**The need.** An insulating film is to be built up from layers of 3 × 3 cells. By the end of its service life each cell is defective with probability $p$, independently of the others. At most one film in a hundred may have failed by then. How many layers should it have?

The design value of $p$ is set by a place in the figure: the point where the two dashed lines cross.

**The model.** A film fails when a path of defective cells runs from bottom to top, with one cell in each layer. Each step may go to any cell of the 3 × 3 block above the present one. Because the sides are periodic, that block is the whole next layer, so any defect connects to any defect above it. The film therefore fails exactly when every layer contains at least one defect. If $q$ is the probability that a single layer does, a film of $n$ layers fails with probability

$$P_n = q^n .$$

The mean number of fully defective paths is $E_n=(9p)^n$: there are $9^n$ paths, and each is defective with probability $p^n$.

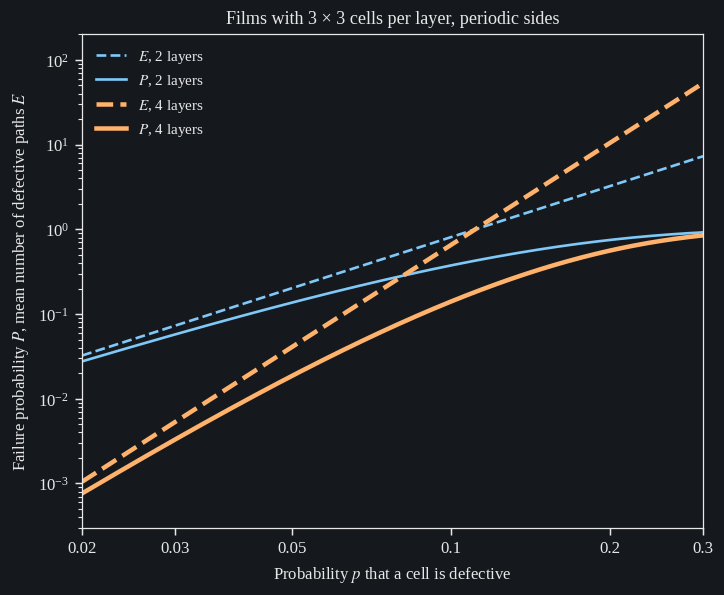

**Reading.** Find the crossing of the dashed lines and go straight down to the thick solid orange curve. The height there is $P_4$, the failure probability of four layers. Read it to two digits; the minor ticks between $10^{-1}$ and $10^0$ help. It is far above the permitted 0.01, so the film must be thicker than any that is drawn.

**Extending to more layers.** Since $P_n=q^n$, your one reading gives every thickness:

$$P_n = P_4^{\,n/4}.$$

Try three candidates.

- **Ten layers:** raise your reading to the power 2.5. The result is above 0.01, so this film is rejected.
- **Eleven layers:** the power is 2.75. The result lies so close to 0.01 that an error of one hundredth in your reading can change the verdict.
- **Twelve layers:** cube your reading. You should get about 0.006, and an error of one hundredth either way still leaves you below 0.01.

**The choice: twelve layers.** The failure probability is below the limit by a factor of about 1.7.

The margin in $p$ is narrower. Twelve layers reach the limit when $P_4=0.01^{1/3}=0.215$. Follow the thick solid curve up to that height and you arrive at $p$ just below 0.12, only about 7 % beyond the design value. If $p$ is known less well than that, add layers. The rule $P_n=q^n$ belongs to this narrow film; in a wider one, defects in successive layers can lie too far apart to connect.

**What does a failed film look like?** The crossing also gives a second quantity that isn't plotted. Its height is $E=1$, and since $E_n=(9p)^n$, the dashed line for any other number of layers would pass through the same point. A twelve-layer film at this $p$ thus has, on average, one fully defective path, although only about six films in a thousand fail.

Both statements hold because the paths are very unevenly shared out. Surviving films have none, so the failed ones must hold them all:

$$\text{mean number of paths in a failed film}=\frac{E_{12}}{P_{12}}\approx\frac{1}{0.006}\approx 170 .$$

No failed film needs to be riddled with defects for this. At the crossing, a layer that has any defect contains on average $9p/q=1/q\approx1.5$ of them. Every defect in one layer connects to every defect in the next, so the numbers multiply through twelve layers, and a modest surplus in each becomes well over a hundred routes.

This decides which curve to design with. Had the requirement been written as "mean number of defective paths below 0.01", no thickness would have met it at this $p$. On the figure, the vertical distance between a dashed line and the solid line of the same colour shows how many paths a failed film contains on average. Compare that distance for the orange pair at the left edge and at the right edge: where it is small, counting paths is a fair substitute for the failure probability.